# Minimum hybrid-bond pitch for a given overlay error

In the die-to-wafer hybrid bond considered here, copper pads on a die are joined to copper pads on a wafer, with dielectric between the pads. The pitch must leave room for two requirements at once: each pad must keep enough contact with its partner, and it must stay far enough from every other pad. The derivation turns each requirement into an inequality for the pad widths and then finds the smallest pitch at which both can hold.

## Premises and conventions

All lengths are measured in the bond plane, with axes $x$ and $y$ along the rows and columns of the pad grid.

1. **Pads.** The wafer carries square pads of side $a$ centred at $(ip, jp)$, where $i$ and $j$ are integers and $p>0$ is the pitch. The die carries square pads of side $b$ on a grid of the same pitch. All pad edges are parallel to the axes, and the array has at least two pads along each axis.
2. **Overlay error.** The die is displaced as a whole by $(u,v)$, so that its pads are centred at $(ip+u, jp+v)$. Every displacement with $|u|\le\delta$ and $|v|\le\delta$ may occur, where $\delta>0$. Rotation, distortion and variation of the pad widths are excluded.
3. **Contact.** The die pad and the wafer pad with the same index $(i,j)$ are partners. Their overlap must be a rectangle with both sides at least $c>0$.
4. **Insulation.** Any two pads with different indices must be at least $s>0$ apart in the bond plane. This applies to two pads on the wafer, two pads on the die, and a pad on each.

The widths $a$ and $b$ are free. A design $(p,a,b)$ is called *admissible* if it meets premises 3 and 4 for every displacement allowed by premise 2. The task is to find the smallest $p$ among all admissible designs.

Two combinations of the widths simplify the algebra:

$$
m=\frac{a+b}{2},\qquad h=\frac{|a-b|}{2}.
$$

Here $m$ is the mean width and $h$ is half the width difference. The wider pad has side $m+h$ and the narrower one has side $m-h$. A third abbreviation is

$$
M=\max(h,\delta).
$$

## Step 1: the contact condition

Consider the partners with index $(0,0)$. Along $x$, the wafer pad occupies $[-a/2,\,a/2]$ and the die pad occupies $[u-b/2,\,u+b/2]$. Their common part runs from the larger of the two left ends to the smaller of the two right ends. Its length is therefore

$$
L(u)=\min\!\left(\frac a2,\;u+\frac b2\right)-\max\!\left(-\frac a2,\;u-\frac b2\right),
$$

where a negative value means that the intervals are disjoint.

Subtracting the larger left end gives the smallest of the four possible differences between a right end and a left end. These differences are

$$
\frac a2+\frac a2=a,\qquad
\frac a2-\left(u-\frac b2\right)=m-u,
$$

$$
\left(u+\frac b2\right)+\frac a2=m+u,\qquad
\left(u+\frac b2\right)-\left(u-\frac b2\right)=b.
$$

The smaller of $m-u$ and $m+u$ is $m-|u|$, and the smaller of $a$ and $b$ is $m-h$. Hence

$$
L(u)=\min(m-h,\;m-|u|)=m-\max(h,|u|).
$$

This length does not increase when $|u|$ grows. Its smallest value over the allowed displacements is reached at $|u|=\delta$:

$$
L_{\min}=m-\max(h,\delta)=m-M.
$$

The same calculation with $v$ in place of $u$ holds along $y$, because the pads are square. All other partners have the same relative position, because the die moves as a whole. Premise 3 is thus equivalent to

$$
\boxed{\,m-M\ge c\,}
$$

This single inequality contains two demands. The narrower pad must be at least $c$ wide, since $m-h\ge c$, and the mean width must include an allowance for the error, since $m-\delta\ge c$.

## Step 2: the insulation condition

### The condition is necessary

Two neighbouring pads on the wafer have centres a distance $p$ apart and half-widths $a/2$ each, so their gap is $p-a$. The corresponding gap on the die is $p-b$. Both must be at least $s$, which gives

$$
p-(m+h)\ge s.
$$

Now take the displacement $(u,v)=(\delta,0)$, and compare the die pad $(0,0)$ with the wafer pad $(1,0)$. Both are centred at $y=0$, so their intervals along $y$ overlap. The pads can be apart only if their intervals along $x$ are disjoint.

It remains to settle which of them lies on the left. The die pad overlaps its partner, the wafer pad $(0,0)$, by premise 3. That partner lies to the left of the wafer pad $(1,0)$, because $p-a\ge s>0$. The die pad therefore contains points to the left of the wafer pad $(1,0)$. Since its interval is connected and disjoint from that of the wafer pad $(1,0)$, it lies entirely to the left.

The gap runs from the right edge of the die pad to the left edge of the wafer pad:

$$
\left(p-\frac a2\right)-\left(\delta+\frac b2\right)=p-m-\delta .
$$

It must be at least $s$. Together with the gap within each component, this requires

$$
\min(p-m-h,\;p-m-\delta)=p-m-M\ge s.
$$

### The condition is sufficient

Suppose that $p-m-M\ge s$, and take any two pads with different indices. Their indices differ along at least one axis. Let this be $x$, and let the difference be $n\ge1$ in magnitude; the argument for $y$ is the same with $v$ in place of $u$.

If both pads are on the same component, their centres are $np\ge p$ apart along $x$. The separation of their intervals is then at least

$$
p-\max(a,b)=p-m-h\ge p-m-M\ge s.
$$

If they are on different components, their centres are at least $np-|u|\ge p-\delta$ apart along $x$. Their half-widths add up to $m$, so the separation of their intervals is at least

$$
p-\delta-m\ge p-m-M\ge s.
$$

The distance between two rectangles is no smaller than the separation of their intervals along one axis. Every pair, including diagonal neighbours, is therefore at least $s$ apart. Given the contact condition, premise 4 is equivalent to

$$
\boxed{\,p-m-M\ge s\,}
$$

## Step 3: the smallest pitch

The two boxed conditions confine the mean width to a window:

$$
c+M\;\le\; m\;\le\; p-s-M .
$$

The lower limit secures the contact and the upper limit secures the gap. For a fixed half-difference $h$, a suitable $m$ exists exactly when the lower limit does not exceed the upper one:

$$
p\ge c+s+2M .
$$

The smallest pitch for a fixed width difference is therefore

$$
p_{\min}(h)=c+s+2\max(h,\delta)=c+s+\max(|a-b|,\,2\delta).
$$

It is attained with $m=c+M$. The narrower pad then has side $m-h=c+M-h\ge c>0$, so both widths are positive and the design can be drawn.

Since $\max(h,\delta)\ge\delta$, with equality exactly for $h\le\delta$, the smallest pitch over all choices of widths is

$$
\boxed{\,p_{\min}=c+s+2\delta\,}
$$

## Which splits of the widths reach the minimum

At $p=c+s+2\delta$ the window for $m$ shrinks to one value, $m=c+\delta$. The designs that reach the minimum are thus given by

$$
a+b=2(c+\delta),\qquad |a-b|\le 2\delta .
$$

Inserting $b=2(c+\delta)-a$ into the second relation gives $|a-c-\delta|\le\delta$, or

$$
c\le a\le c+2\delta ,
$$

and the same range follows for $b$. The minimum pitch is therefore independent of how the total width $2(c+\delta)$ is divided, provided that neither pad is narrower than $c$.

Two designs mark the ends of this family:

- **Equal pads**, $a=b=c+\delta$. The side of the contact is $c+\delta$ at zero error and falls to $c$ at $|u|=\delta$.
- **Most unequal pads**, with sides $c$ and $c+2\delta$. Here $h=\delta$, so $L(u)=m-\delta=c$ for every allowed $u$. The narrow pad stays within the wide one along both axes.

All splits in the family guarantee the same contact side $c$ in the worst case. They differ at zero error, where the contact side is $L(0)=m-h=c+\delta-h$. Equal pads make it largest.

If the width difference exceeds $2\delta$, the gap between neighbouring wide pads on one component sets the limit. The narrow pad cannot shrink below $c$, the wide pad has side $c+2h$, and the pitch rises to $c+s+2h$.

## Consequences

**Where the two error terms come from.** One $\delta$ enters through the pad widths: the mean width must be $c+\delta$ so that a displaced pad still overlaps its partner by $c$. The other enters through the gap, because the displaced pad moves towards a neighbour by $\delta$.

**Gain from better placement.** Let the error bound fall from $\delta$ to $\delta-\varepsilon$, with $0<\varepsilon<\delta$. If the widths are chosen anew, the minimum pitch falls by $2\varepsilon$. If the widths are kept and $h\le\delta-\varepsilon$, the insulation condition reads $p\ge s+m+\delta-\varepsilon$, and the pitch can fall by $\varepsilon$. The full gain requires narrower pads.

**Error allowed at a given pitch.** Solving $p\ge c+s+2\max(h,\delta)$ for the error gives

$$
\delta\le\frac{p-c-s}{2},
$$

together with the condition $|a-b|\le p-c-s$ on the widths.

**Error bounded by its magnitude.** Suppose that premise 2 is replaced by $\sqrt{u^2+v^2}\le\delta$. The displacement $(\delta,0)$, which gave the necessary conditions, is still allowed. Every displacement in this disc also satisfies $|u|\le\delta$ and $|v|\le\delta$, so the sufficient conditions still apply. The minimum pitch is unchanged.

## Numerical illustration: die-to-wafer placement

A die is placed on a wafer with a worst error of $\delta=$ 500 nm along each axis. The model assumes a required overlap width $c=$ 600 nm and a required gap $s=$ 400 nm. The minimum pitch is

$$
p_{\min}=c+s+2\delta,
$$

which gives 2000 nm. One connection per grid cell corresponds to a density $1/p_{\min}^2$ of 2.50 × 10⁷ cm⁻².

The table applies $m=c+\max(h,\delta)$ and $p_{\min}(h)=c+s+2\max(h,\delta)$ to four splits of the widths. All entries are in nm.

| Half-difference $h$ | Wider pad $m+h$ | Narrower pad $m-h$ | Smallest pitch |
|---:|---:|---:|---:|
| 0 | 1100 | 1100 | 2000 |
| 300 | 1400 | 800 | 2000 |
| 500 | 1600 | 600 | 2000 |
| 700 | 2000 | 600 | 2400 |

The first three splits satisfy $h\le\delta$ and share the minimum pitch. The fourth violates this condition and needs a larger pitch.

How unequal may the pads be before the pitch has to grow? The plot shows the smallest pitch and the two pad widths against $h$, with $m=c+\max(h,\delta)$ and with $\delta=$ 500 nm, $c=$ 600 nm and $s=$ 400 nm held fixed. Up to $h=\delta$ the pitch stays at 2000 nm while the narrower pad shrinks to $c$; beyond that point the narrower pad keeps this width, and the pitch rises in parallel with the wider pad, a distance $s$ above it.

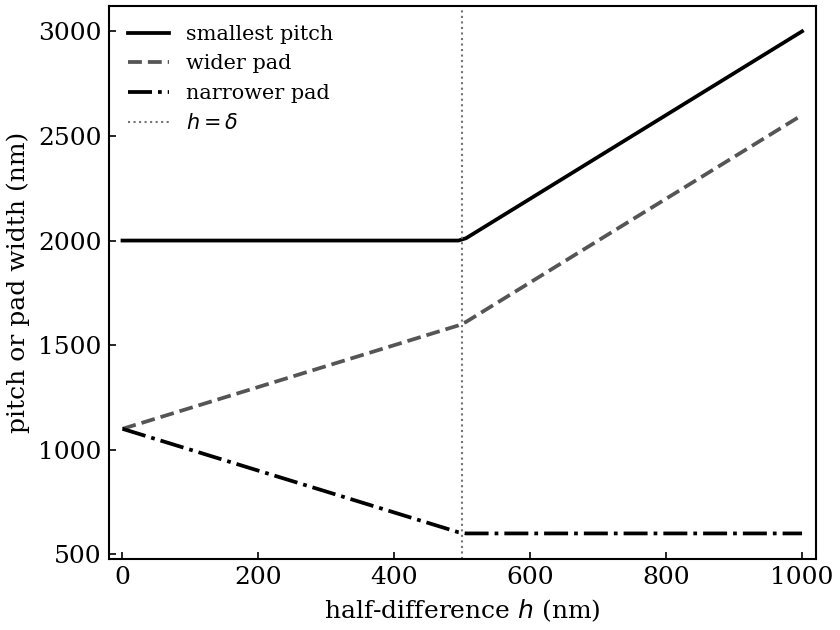

The second row can be checked edge by edge. Let the wider pads be on the wafer, and let the die be displaced by $+\delta$ along $x$. With the origin at the centre of one wafer pad, the positions are as follows:

- The wafer pad extends from -700 nm to 700 nm.
- Its partner on the die extends from 100 nm to 900 nm.
- The next wafer pad begins at 1300 nm.

The partners overlap by 600 nm, which equals $c$. The gap from the die pad to the next wafer pad is 400 nm, which equals $s$. Both requirements are met without slack, so under the stated premises the model's pitch of 2000 nm cannot be reduced.